# Finesse, photon lifetime and cold-cavity linewidth

**Aim.** A two-mirror cavity is described by its round-trip amplitude factor $\rho$ and its round-trip delay $T$. From these two quantities follow the shape and spacing of the transmission peaks, the finesse, the decay time of the stored energy and the linewidth. Together with the resonance frequency they also give the quality factor.

## 1. Premises and conventions

- **Fields.** Time dependence is $e^{-i\omega t}$, with $\omega=2\pi\nu$. Travelling-wave amplitudes are normalised so that their squared modulus is the power.
- **One transverse mode.** The mode profile reproduces itself after each round trip, and the incident wave is matched to it. One complex amplitude then describes the field.
- **Cold cavity.** The gain is zero, the cavity is linear, and emission into the mode is left out. Background loss remains.
- **Mirrors.** Seen from inside, mirror $j$ has the amplitude reflectivity $r_j=\sqrt{R_j}\,e^{i\theta_j(\omega)}$. Here $R_j$ is the power reflectivity, with $0<R_j<1$. The amplitude transmissions are $t_1$ (into the cavity) and $t_2$ (out of it). The moduli of $r_j$ and $t_j$ are constant over the band considered.
- **Internal loss.** $\alpha_i\ge 0$ is an attenuation coefficient for *power*. Over a length $L$ the power falls by $e^{-\alpha_iL}$ and the amplitude by $e^{-\alpha_iL/2}$.
- **Phase.** The round-trip phase $\varphi(\omega)$ is linear in $\omega$ over the band considered.

**Delay and effective length.** Let the mirror faces be a distance $L_s$ apart, in a medium of refractive index $n(\omega)$. The round-trip phase is

$$\varphi(\omega)=\frac{2n(\omega)\,\omega L_s}{c}+\theta_1(\omega)+\theta_2(\omega).$$

Its slope is the round-trip delay:

$$T\equiv\frac{d\varphi}{d\omega}=\frac{2n_gL_s}{c}+\theta_1'+\theta_2',\qquad n_g=n+\omega\frac{dn}{d\omega}.$$

A Bragg mirror contributes through $\theta_j'$. Define the effective length

$$L=L_s+\frac{c\,(\theta_1'+\theta_2')}{2n_g}.$$

Then, with or without mirror delay,

$$\boxed{T=\frac{2n_gL}{c}}\tag{1}$$

For mirrors with $\theta_j'=0$ the two lengths coincide. Otherwise $\alpha_i$ is the internal loss averaged over $L$, so that $e^{-\alpha_iL}$ is the full single-pass power factor apart from the mirrors.

## 2. Round-trip factor

In one round trip the amplitude meets both mirrors once and crosses the cavity twice. It is multiplied by

$$r_1r_2\,\bigl(e^{-\alpha_iL/2}\bigr)^2\times(\text{propagation phase})=\rho\,e^{i\varphi},$$

$$\boxed{\rho=\sqrt{R_1R_2}\;e^{-\alpha_iL}}\tag{2}$$

So $\rho$ is an *amplitude* factor. The power factor per round trip is $\rho^2=R_1R_2e^{-2\alpha_iL}$. Since $R_j<1$ and $\alpha_i\ge0$, we have $0<\rho<1$.

Define the logarithmic amplitude loss per round trip:

$$\gamma\equiv\ln\frac1\rho=\alpha_iL+\tfrac12\ln\frac1{R_1}+\tfrac12\ln\frac1{R_2}>0.\tag{3}$$

The loss contributions add in $\gamma$.

## 3. Summing the round trips

Let a steady wave of amplitude $A_0$ fall on mirror 1. The part that crosses the cavity once and leaves through mirror 2 has the amplitude $t_1t_2e^{-\alpha_iL/2}e^{i\chi}A_0$, where $\chi$ is the single-pass phase. Each further round trip multiplies the amplitude by $\rho e^{i\varphi}$. The transmitted amplitude is therefore

$$A_t=t_1t_2e^{-\alpha_iL/2}e^{i\chi}A_0\sum_{m=0}^{\infty}\left(\rho e^{i\varphi}\right)^m
=\frac{t_1t_2e^{-\alpha_iL/2}e^{i\chi}}{1-\rho e^{i\varphi}}\,A_0.$$

The geometric series converges because $|\rho e^{i\varphi}|=\rho<1$.

For the power we need the squared modulus of the denominator. With $\cos\varphi=1-2\sin^2(\varphi/2)$,

$$|1-\rho e^{i\varphi}|^2=1-2\rho\cos\varphi+\rho^2=(1-\rho)^2+4\rho\sin^2\frac{\varphi}{2}.$$

Hence

$$\frac{|A_t|^2}{|A_0|^2}=\frac{|t_1t_2|^2e^{-\alpha_iL}}{(1-\rho)^2}\;\mathcal A(\varphi),
\qquad
\mathcal A(\varphi)=\frac{1}{1+K\sin^2(\varphi/2)},\quad K=\frac{4\rho}{(1-\rho)^2}.\tag{4}$$

$\mathcal A$ is the Airy function of the cavity, normalised to a peak value of 1. The prefactor sets the height of the spectrum, and $\rho$ sets its shape.

**Resonances.** $\mathcal A=1$ where $\varphi=2\pi q$, with $q$ an integer. Where the phase is linear, neighbouring peaks differ in angular frequency by $2\pi/T$. Their spacing in $\nu$ is the free spectral range:

$$\boxed{\nu_{\rm FSR}=\frac1T=\frac{c}{2n_gL}}\tag{5}$$

If the phase is linear near one resonance but not as far as the next, $1/T$ remains defined as a local parameter. The width of that resonance depends on this local slope.

## 4. Finesse and width of the Airy peak

Define the finesse through the coefficient in the Airy function:

$$\boxed{\mathcal F=\frac{\pi}{2}\sqrt K=\frac{\pi\sqrt\rho}{1-\rho}}\tag{6}$$

Divide numerator and denominator by $\sqrt\rho=e^{-\gamma/2}$. The denominator becomes $e^{\gamma/2}-e^{-\gamma/2}$, so

$$\mathcal F=\frac{\pi}{2\sinh(\gamma/2)}.\tag{7}$$

The finesse thus decreases steadily with increasing $\gamma$.

**Half maximum.** Measure $\varphi$ from a peak. The condition $\mathcal A=1/2$ requires $K\sin^2(\varphi/2)=1$, or

$$\sin\frac{|\varphi|}{2}=\frac1{\sqrt K}=\frac{\pi}{2\mathcal F}=\sinh\frac\gamma2.$$

The full width in phase is twice the solution nearest the peak:

$$\Delta\varphi_A=4\arcsin\frac{\pi}{2\mathcal F}=4\arcsin\!\left(\sinh\frac\gamma2\right).\tag{8}$$

A real solution requires $\mathcal F\ge\pi/2$, equivalent to $\rho\ge3-2\sqrt2$. Below this value of $\rho$ the transmission minimum lies above half the maximum.

**Conversion to frequency.** From $d\varphi=2\pi T\,d\nu$,

$$\Delta\nu_A=\frac{\Delta\varphi_A}{2\pi T}
=\frac{2\nu_{\rm FSR}}{\pi}\arcsin\frac{\pi}{2\mathcal F}.\tag{9}$$

For large $\mathcal F$ the arcsine tends to its argument, which gives

$$\boxed{\Delta\nu_A\simeq\frac{\nu_{\rm FSR}}{\mathcal F}\qquad(\mathcal F\gg1)}\tag{10}$$

The finesse is then the ratio of peak spacing to peak width.

## 5. Photon lifetime

Switch off the incident wave. Choose a resonance $\omega_q$, with $\varphi(\omega_q)=2\pi q$, and write the circulating field at a fixed plane as $a(t)e^{-i\omega_qt}$.

**Delay equation.** A spectral component of the envelope at offset $\Omega=\omega-\omega_q$ is multiplied in one round trip by

$$\rho e^{i\varphi(\omega)}=\rho e^{i(2\pi q+\Omega T)}=\rho e^{i\Omega T}.$$

With the time factor $e^{-i\Omega t}$, the factor $e^{i\Omega T}$ replaces $t$ by $t-T$. Without a source, the field at the plane is the field that was there one round trip earlier, reduced by $\rho$:

$$a(t)=\rho\,a(t-T).\tag{11}$$

**Solution.** Write $a(t)=e^{-\gamma t/T}b(t)$. Since $e^{\gamma}\rho=1$, equation (11) becomes $b(t)=b(t-T)$. Thus $b$ is periodic with period $T$. Its Fourier components $e^{-2\pi i m t/T}$ are shifted by multiples of the free spectral range and belong to the other longitudinal modes. For the chosen mode alone, $b$ is constant:

$$a(t)=a(0)\,e^{-\gamma t/T}.$$

**Energy.** The cavity is linear, so every field in this mode decays by the same factor. The cycle-averaged stored energy $U$ is quadratic in the fields:

$$U(t)=U(0)\,e^{-2\gamma t/T}\equiv U(0)\,e^{-t/\tau_c}.$$

Therefore $\tau_c=T/(2\gamma)$, and with (1)

$$\boxed{\tau_c=\frac{n_gL/c}{\ln(1/\rho)}}\tag{12}$$

The mean photon number $U/(\hbar\omega_q)$ decays with the same time constant, hence the name photon lifetime. The amplitude decays with the time constant $2\tau_c$.

**Check over one round trip.** Equation (12) gives $e^{-T/\tau_c}=e^{-2\gamma}=\rho^2$, the power factor found in section 2.

**Loss rates.** Insert (3) into (12):

$$\frac1{\tau_c}=\frac{c}{n_g}\left[\alpha_i+\frac1{2L}\ln\frac1{R_1R_2}\right].\tag{13}$$

The bracket is the total power loss per unit length, with the mirror loss distributed over $L$. The group velocity $c/n_g$ converts it to a rate.

## 6. Linewidth of one mode

**From the decay.** For $t\ge0$ the field of one mode is $a(0)e^{-t/(2\tau_c)}e^{-i\omega_qt}$. Its spectral amplitude is

$$\int_0^\infty e^{-t/(2\tau_c)}\,e^{i(\omega-\omega_q)t}\,dt=\frac{1}{1/(2\tau_c)-i(\omega-\omega_q)},$$

where $a(0)$ has been divided out. The spectral density is proportional to

$$\frac{1}{(\omega-\omega_q)^2+(1/2\tau_c)^2}.$$

This Lorentzian falls to half its peak at $|\omega-\omega_q|=1/(2\tau_c)$. Its full width is $1/\tau_c$ in $\omega$, and in $\nu$

$$\boxed{\Delta\nu_c=\frac{1}{2\pi\tau_c}}\tag{14}$$

This is the cold-cavity linewidth of the mode.

**From the Airy function.** The same Lorentzian is contained in the steady-state spectrum. Put $w=\gamma-i\varphi$, so that $\rho e^{i\varphi}=e^{-w}$. Then

$$\operatorname{Re}\frac{1+e^{-w}}{1-e^{-w}}=\frac{1-\rho^2}{|1-\rho e^{i\varphi}|^2}.$$

The fraction on the left is $\coth(w/2)$. Its Mittag-Leffler expansion holds because $\operatorname{Re}w=\gamma>0$ keeps $w$ away from the poles:

$$\coth\frac w2=\frac2w+\sum_{q=1}^{\infty}\left[\frac{2}{w+2\pi iq}+\frac{2}{w-2\pi iq}\right].$$

Taking the real part term by term gives

$$\frac{1-\rho^2}{1-2\rho\cos\varphi+\rho^2}=\sum_{q=-\infty}^{\infty}\frac{2\gamma}{\gamma^2+(\varphi-2\pi q)^2}.\tag{15}$$

The left side is the Airy function up to a constant factor. It is a sum of Lorentzians, one for each resonance, with full phase width $2\gamma$. In frequency this width is

$$\frac{2\gamma}{2\pi T}=\frac{1}{2\pi\tau_c}=\Delta\nu_c.$$

So (14) holds for the individual Lorentzian at any $0<\rho<1$. The measured half-width points of the Airy peak also include the tails of the other terms in (15).

## 7. The high-finesse relation

Three phase widths can now be compared: that of one Lorentzian, that of the Airy peak, and the ratio $2\pi/\mathcal F$. Expansion of (7) and (8) for small $\gamma$ gives

$$\begin{aligned}
\text{one Lorentzian:}\quad &2\gamma,\\
\text{Airy peak:}\quad &4\arcsin\!\left(\sinh\frac\gamma2\right)=2\gamma\left(1+\frac{\gamma^2}{12}+O(\gamma^4)\right),\\
\text{finesse ratio:}\quad &\frac{2\pi}{\mathcal F}=4\sinh\frac\gamma2=2\gamma\left(1+\frac{\gamma^2}{24}+O(\gamma^4)\right).
\end{aligned}$$

All three agree to first order in $\gamma$, and their relative differences begin at order $\gamma^2$. Division by $2\pi T$ yields

$$\boxed{\Delta\nu_A\simeq\frac{\nu_{\rm FSR}}{\mathcal F}\simeq\frac1{2\pi\tau_c}\qquad(\gamma\ll1)}\tag{16}$$

In the same limit $\mathcal F\simeq\pi/\gamma=2\pi\tau_c/T$. The finesse is $2\pi$ times the photon lifetime counted in round trips.

How far do the three phase widths stay together as the loss grows? The plot shows the full expressions for the Airy width and the finesse ratio, each divided by the Lorentzian width $2\gamma$, up to losses just below the limit at which the Airy peak loses its half-maximum points. At $\gamma=1$, where the finesse is only 3.0, the Airy peak is 9.6 % wider than one Lorentzian and the finesse ratio exceeds it by 4.2 %; towards small $\gamma$ both curves approach 1.

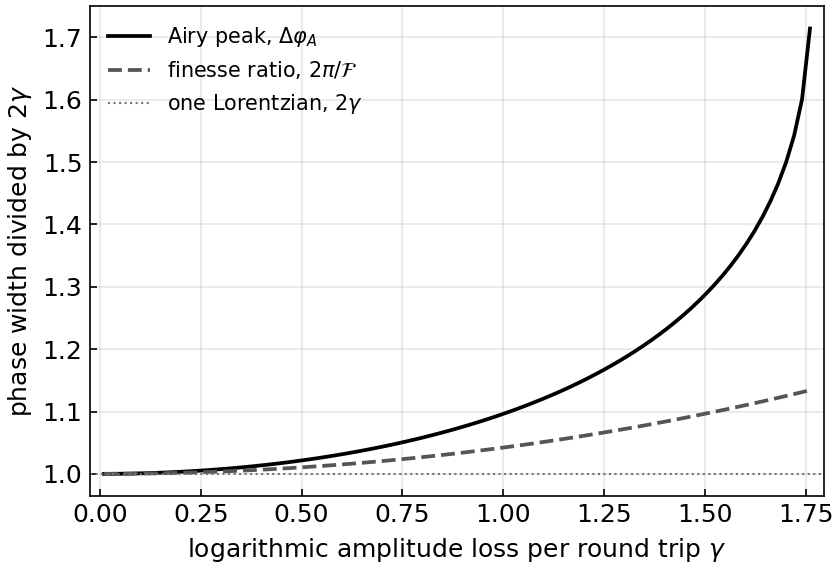

## 8. Quality factor

Define $Q$ as $\omega_q$ times the stored energy divided by the power lost. During free decay the lost power is $-dU/dt=U/\tau_c$, so

$$\boxed{Q=\omega_q\frac{U}{-dU/dt}=\omega_q\tau_c=\frac{\nu_q}{\Delta\nu_c}}\tag{17}$$

The last equality uses (14). With (16), $Q\simeq\mathcal F\,\nu_q/\nu_{\rm FSR}$ at high finesse. For fixed $\rho$, a longer cavity therefore has a larger $Q$ at the same resonance frequency, while its finesse is unchanged.

## 9. Numerical illustration: a VCSEL at 850 nm

**Model.** A vertical-cavity laser has Bragg mirrors with $R_1=$ 0.995 and $R_2=$ 0.999. One resonance lies at the vacuum wavelength $\lambda=$ 850 nm. Three parameters are assumed:

- effective length $L=$ 1500 nm, including the mirror delays;
- group index $n_g=$ 4;
- internal power loss $\alpha_i=$ 10 cm⁻¹, averaged over $L$.

The results below belong to this model.

**Loss per round trip.** The three terms of (3) are

| Contribution to $\gamma$ | Value |
|---|---:|
| mirror 1, $\frac12\ln(1/R_1)$ | 0.00251 |
| mirror 2, $\frac12\ln(1/R_2)$ | 5.00 × 10⁻⁴ |
| internal, $\alpha_iL$ | 0.00150 |
| sum, $\gamma$ | 0.00451 |

Thus $\rho=e^{-\gamma}=$ 0.99550.

**Time and frequency scales.** Equation (1) gives $T=$ 40.0 fs. The local free spectral range is $1/T=$ 25.0 THz. The remaining results are

| Quantity | Formula | Value |
|---|---|---:|
| finesse | $\pi\sqrt\rho/(1-\rho)$ | 697 |
| photon lifetime | $(n_gL/c)/\gamma$ | 4.44 ps |
| lifetime in round trips | $\tau_c/T$ | 111 |
| cold-cavity linewidth | $1/(2\pi\tau_c)$ | 35.8 GHz |
| quality factor | $2\pi c\,\tau_c/\lambda$ | 9840 |

**Consistency.** The ratio $\nu_{\rm FSR}/\mathcal F$ is 35.8 GHz. It exceeds $1/(2\pi\tau_c)$ by the relative amount 8.5 × 10⁻⁷, in accord with the leading term $\gamma^2/24$.

**Width in wavelength.** From $\nu=c/\lambda$ follows $|d\lambda|=(\lambda^2/c)\,|d\nu|$ for a small interval. The linewidth corresponds to

$$\Delta\lambda_c=\frac{\lambda^2}{c}\,\Delta\nu_c,$$

which is 0.0864 nm in vacuum wavelength.